ATOMIC AND MOLECULAR PRESSURE WITH CONSTRAINTS

STATEMENT

Consider N molecules in a periodic cell of fixed volume V, moving by Newton's equations with some or all bond lengths held fixed. Let P_atom be the pressure computed from all sites, with the constraint forces included in the virial. Let P_mol be the pressure computed from the centres of mass and the forces between molecules. At every instant

P_atom − P_mol = (1/6) (d²I/dt²)/V,   I = Σ_i m_i |r_i − R_α(i)|².   (1)

Here R_α(i) is the centre of mass of the molecule α that contains site i. Four consequences follow.

(a) The long-time averages of P_atom and P_mol agree when I and dI/dt stay bounded. Their canonical averages agree as well.

(b) For rigid molecules I is constant, and the two scalars agree at every instant.

(c) For molecules that can still bend or twist, the two scalars differ by the second derivative in (1).

(d) A volume move that scales the centres of mass and leaves the molecules' shapes and orientations unchanged carries the weight V^N, with N the number of molecules, not of sites.

CONVENTIONS

Site i has mass m_i, position r_i and velocity v_i. Molecule α has mass M_α, centre of mass R_α and centre velocity U_α. The inner position is s_i = r_i − R_α, so Σ m_i s_i = 0 within each molecule. Dots denote time derivatives. Molecules are kept whole across the cell boundary.

Forces between molecules are pair forces f_ij on site i from site j, taken at the image separation r_ij. A molecule does not interact with its own images. The matching separation of centres is R_ij = r_ij − s_i + s_j. Forces within a molecule, F_i^in, include the constraint forces and sum to zero over the molecule. The pressures are

P_atom = (1/3) [ Σ_i m_i v_i² + Σ_pairs r_ij·f_ij + Σ_i s_i·F_i^in ]/V,   (2)

P_mol = (1/3) [ Σ_α M_α U_α² + Σ_pairs R_ij·f_ij ]/V.   (3)

The pair sums run over sites of different molecules, each pair counted once.

SMALLEST FLEXIBLE MODEL

Two sites with a fixed bond form a rigid body. Three sites with two fixed bonds are therefore the smallest constrained chain whose I can change. The model is one molecule of a silicon precursor gas, SiH₃–SiH₂–SiH₃, with each group taken as one site. The end sites have mass m = 31.1 amu and the centre site has mass m₀ = 30.1 amu. Both bonds have the assumed length d = 0.25 nm. There is no bending potential, and the end sites do not interact, so they may pass through each other.

Let 2θ be the angle between the two bonds, and let the molecule bend symmetrically in a plane without rotating. Define

M = m + m₀ + m,   q = m₀/M,   g(θ) = cos²θ + q sin²θ.

Relative to the centre of mass, the end sites lie at (±d sin θ, −q d cos θ) and the centre site at (0, (1 − q) d cos θ). Hence

I = 2md² (sin²θ + q cos²θ),

E = md² g θ̇²,   so   θ̇² = E/(md² g),   (4)

where E is the conserved bending energy.

Constraint force. Each bond pulls its end site towards the centre site with tension τ. Newton's equations for the end site at +d sin θ are

md (cos θ θ̈ − sin θ θ̇²) = −τ sin θ,

mqd (sin θ θ̈ + cos θ θ̇²) = τ cos θ.

Divide the first by md and the second by mqd. Multiply them by −sin θ and cos θ and add. The terms in θ̈ cancel, leaving

τ = mdq θ̇²/g = qE/(d g²).   (5)

The two bonds contribute −2τd = −2qE/g² to the atomic virial. The inner kinetic term is 2E. Therefore

P_atom − P_mol = (2/3) (E/V) (1 − q/g²).   (6)

General statement applied to the model. Multiplying the first Newton equation by cos θ/(md) and the second by sin θ/(mqd), then adding, gives θ̈ = (1 − q) sin θ cos θ θ̇²/g. Differentiating I twice and using (4) gives

(1/6) (d²I/dt²)/V = (1/3) (E/V) ((1 − q)/g) [ 2 cos 2θ + (1/2) (1 − q) sin² 2θ/g ].   (7)

Expressions (6) and (7) are equal. To see this, put C = cos 2θ, so that g = [1 + q + (1 − q)C]/2. The right side of (7), divided by (1/3) E/(Vg²), becomes

(1 − q) [ 2gC + (1 − q)(1 − C²)/2 ]
= (1 − q) [ (1 + q)C + (1 − q)(1 + C²)/2 ]
= 2(g² − q).

This is the right side of (6) divided by the same factor.

Numbers. Take T = 700 K, V = 1000 nm³, a bending energy E = k_BT/2 and a centre velocity with MU² = 3k_BT. Then q = 0.326 and P_mol = k_BT/V = 9660 Pa throughout the motion. The table lists pressure contributions in Pa.

θ | kinetic, (2/3)E/V | constraint, −(2/3)τd/V | sum, from (6) | from (7)
0 | 3220 | −1050 | 2170 | 2170
π/4 | 3220 | −2390 | 832 | 832
π/2 | 3220 | −9880 | −6660 | −6660

The difference is positive for the folded chain, θ = 0, and negative for the straight chain, θ = π/2, because 0 < q < 1.

Average over the motion. By (4), θ̇ never vanishes, and dt is proportional to √g dθ. Direct differentiation gives

d/dθ [ (1 − q) sin θ cos θ/√g ] = √g − q g^(−3/2).   (8)

The bracket has period π. Integrating (8) over that period gives

∫₀^π q g^(−3/2) dθ = ∫₀^π √g dθ.

Thus the time average of q/g² is 1, and the average of (6) is zero. The constraint virial averages to −2E and cancels the inner kinetic term. The time for θ to advance by π is

t_π = 2 √(md²/E) 𝓔(1 − q),   𝓔(u) = ∫₀^(π/2) √(1 − u sin²x) dx,

which is 2.05 ps in this model.

If the constraint forces are left out of the virial, the model's atomic pressure becomes P_mol + (2/3)E/V = 1.29 × 10⁴ Pa at every instant. This is 4/3 of P_mol for the chosen energy.

P_atom falls from above P_mol to below it as the chain opens from folded to straight, whereas the atomic pressure without the constraint forces stays above P_mol by a constant amount. The three pressures are plotted against θ/π for T = 700 K, V = 1000 nm³, E = k_BT/2 and MU² = 3k_BT.

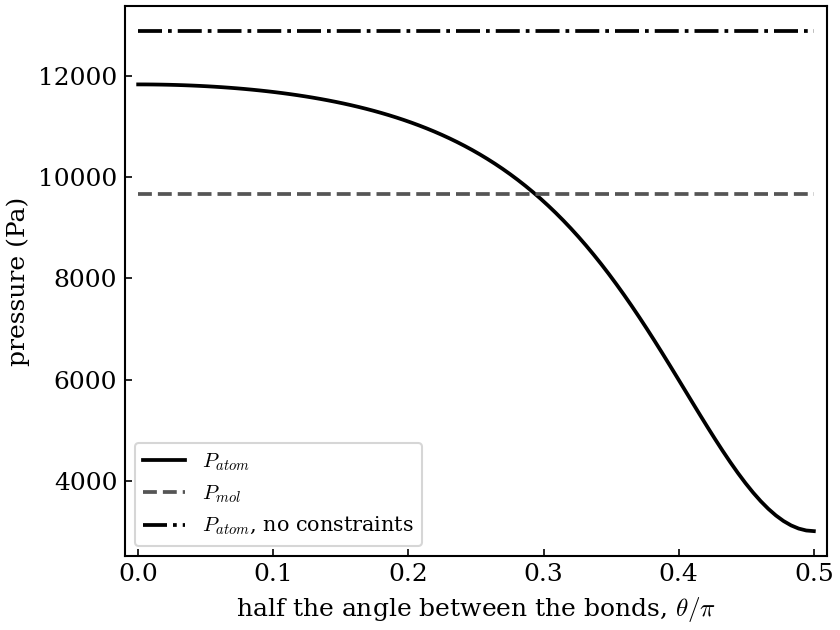

PROOF OF THE GENERAL STATEMENT

Step 1: kinetic terms. Since v_i = U_α + ṡ_i and Σ m_i ṡ_i = 0 within each molecule,

Σ_i m_i v_i² = Σ_α M_α U_α² + Σ_i m_i ṡ_i².

Step 2: virial terms. From r_ij − R_ij = s_i − s_j and f_ji = −f_ij,

Σ_pairs (r_ij − R_ij)·f_ij = Σ_i s_i·F_i^ext,

where F_i^ext is the force on site i from all other molecules. Adding the inner virial gives Σ_i s_i·F_i, with F_i the total force, constraints included.

Step 3: Newton's equation. With F_i = m_i (R̈_α + s̈_i), the term in R̈_α vanishes because Σ m_i s_i = 0. Hence

Σ_i s_i·F_i = Σ_i m_i s_i·s̈_i.

Step 4: sum. Subtracting (3) from (2) gives

P_atom − P_mol = (1/3) [ Σ_i m_i (ṡ_i² + s_i·s̈_i) ]/V = (1/6) (d²I/dt²)/V,

which is (1). Without the constraint forces, F_i would not equal m_i r̈_i and step 3 would fail.

PROOF OF THE AVERAGES

Integrating (1) over a run of length t_run gives

mean(P_atom − P_mol) = (1/6) [ İ(t_run) − İ(0) ]/(V t_run).   (9)

The Cauchy–Schwarz inequality bounds the numerator through

|İ| = 2 |Σ_i m_i s_i·ṡ_i| ≤ 2 √(2 I K_in),   K_in = (1/2) Σ_i m_i ṡ_i².

If fixed bonds connect all sites of each molecule, they bound I. If the potential energy is bounded below, energy conservation bounds K_in. The mean difference then falls at least as fast as 1/t_run.

In the three-site model I ≤ 2md² and K_in = E. The magnitude of the mean difference is therefore at most (4/3) √(md²E)/(V t_run). For a run of 100 ps this bound is 52.7 Pa.

The canonical distribution is stationary under the fixed-cell dynamics. Averaging (9) over initial states makes the two terms in the numerator cancel, provided the averages of |İ| and of both pressures are finite. Hence ⟨P_atom⟩ = ⟨P_mol⟩ at each V.

WHICH DISTANCES MATTER

For one molecule, expanding the squares gives

Σ_i m_i s_i² = (1/M) Σ_(i<j) m_i m_j r_ij².   (10)

Fixed distances drop out of the time derivative. If every distance in every molecule is fixed, d²I/dt² = 0, which proves consequence (b). In the three-site chain the end-to-end distance alone contributes.

In a four-site chain with fixed bonds, r₁₃, r₂₄ and r₁₄ contribute. If the two bond angles are fixed too, r₁₃ and r₂₄ are constant and

P_atom − P_mol = (1/6) [ Σ_α (m₁m₄/M) d²(r₁₄²)/dt² ]/V.

The remaining difference then comes from the torsion.

SIZE OF THE MEAN CONSTRAINT VIRIAL

Take a canonical gas of chains with n sites and n − 1 fixed bonds. Let there be no forces between molecules, and let the potential within a molecule depend on bond angles and torsions alone. Uniform scaling leaves such a potential unchanged, so its virial is zero. Each molecule has 3n − (n − 1) = 2n + 1 degrees of freedom. Equipartition gives ⟨Σ_i m_i v_i²⟩ = (2n + 1) k_BT per molecule, of which 3k_BT belongs to the centre of mass. Equality of the mean pressures then requires

⟨constraint virial per molecule⟩ = −(2n − 2) k_BT.

For n = 3 this is −4k_BT. The single trajectory above has the mean −2E = −k_BT because it contains bending without rotation.

PROOF OF THE VOLUME WEIGHT

Change the cell edge by a factor λ, so that V′ = λ³V, and move every site by

r_i′ = r_i + (λ − 1) R_α.

Every centre moves to λR_α, and every s_i stays as it was. All constraints remain satisfied. Scaling all sites uniformly would instead multiply each fixed bond by λ and break the constraints for λ ≠ 1.

In variables R_α and s_i, the map multiplies three centre coordinates per molecule by λ. Its Jacobian is (λ³)^N = (V′/V)^N. Integrating out the constrained momenta produces a metric factor that depends on masses and bond vectors alone, so the move leaves it unchanged. With scaled centres x_α = R_α/V^(1/3), the isobaric density at applied pressure P is therefore

ρ ∝ V^N exp[ −(U_pot + PV)/(k_BT) ].   (11)

For trial moves symmetric in V, the Metropolis acceptance probability is

min{ 1, (V′/V)^N exp[ −(ΔU_pot + PΔV)/(k_BT) ] }.

For trial moves symmetric in ln V, dV = V d(ln V) raises the exponent from N to N + 1.

The same scaling identifies the thermodynamic pressure. At fixed x_α and s_i, dR_ij/dV = (1/3) R_ij/V, so

∂U_pot/∂V = −(1/3) [ Σ_pairs R_ij·f_ij ]/V.

The canonical partition function Z contains the factor V^N. With ⟨Σ M_αU_α²⟩ = 3Nk_BT, this gives

k_BT ∂ln Z/∂V = Nk_BT/V − ⟨∂U_pot/∂V⟩ = ⟨P_mol⟩.

Check on the exponent. For N molecules without mutual forces, (11) gives the volume density V^N exp[−PV/(k_BT)]. Integration yields ⟨1/V⟩ = P/(Nk_BT), so ⟨Nk_BT/V⟩ = P, as required. Replacing V^N by V^(nN), with n sites per molecule, would give ⟨Nk_BT/V⟩ = P/n. For the three-site chain this is one third of the applied pressure.